An electron moves in the one-dimensional potential $2V_G\cos Gx$, with $G=2\pi/a$. You need the energy of its lowest state at wave number $k=G/2+q$, for $q$ between $-0.30$ and $0$ Å$^{-1}$. Three formulas are on offer:

- **free electron:** $\hbar^2k^2/2m$;
- **second-order perturbation theory:** the free energy corrected for the waves $k-G$ and $k+G$;
- **two-wave model:** the waves $k$ and $k-G$ mixed exactly, all others left out.

The figure compares them with the numerical solution of this model, called "exact".

1. For each formula, find the range of $q$ in which the energy is good to 10 meV. Where perturbation theory reaches its limit, how much weight does the reflected wave $k-G$ carry?
2. The tolerance is tightened to 2 meV. What range remains?
3. You may now add one fixed energy, the same for all $q$, to one formula. Can you meet 2 meV over the whole range? Choose the formula, the size and the sign, and justify the size by an estimate at $q=0$. Use $\hbar^2/2m=3.81$ eV Å$^2$.

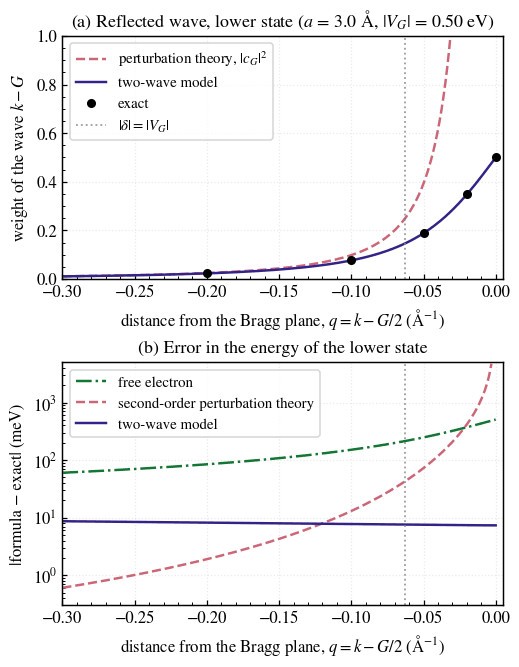

**Solution**

**1.** Draw a horizontal line at $10^1$ meV in panel (b). The green curve stays above it everywhere, so the free-electron formula has no valid range. The dashed curve crosses it near $q=-0.11$ Å$^{-1}$, so perturbation theory serves from $-0.30$ to about $-0.11$. The solid curve stays below the line, so the two-wave model serves throughout.

Going up to panel (a) at $q=-0.11$, the solid curve gives a reflected weight of roughly 0.07. Perturbation theory thus fails this test while the reflected wave is still a small admixture.

**2.** At 2 meV only perturbation theory survives, from $-0.30$ to about $-0.20$ Å$^{-1}$. The two-wave model now fails everywhere, even far from the Bragg plane, because it lacks the wave $k+G$, which perturbation theory includes.

**3.** Choose the formula whose error is nearly constant: the two-wave model. Its curve stays between about 7 and 9 meV, so a shift of 8 meV leaves at most about 1 meV.

Panel (b) shows only the size of the error; the sign comes from the variational principle. Leaving out waves can only raise the lowest energy, so the shift is $-8$ meV.

For the size, take $q=0$. The retained waves have wave numbers $\pm G/2$ and kinetic energy

$$\varepsilon_0=3.81\times(1.047)^2\approx4.18\ \text{eV}.$$

The nearest omitted waves, $\pm3G/2$, lie at $9\varepsilon_0$, which is $8\varepsilon_0\approx33.4$ eV higher. They lower the energy by about

$$\frac{V_G^2}{8\varepsilon_0}=\frac{0.25}{33.4}\ \text{eV}\approx7.5\ \text{meV}.$$

This distance changes little over the range of $q$, which keeps the curve flat. With one constant, the two-wave formula is good to 2 meV from $-0.30$ Å$^{-1}$ right up to the Bragg plane.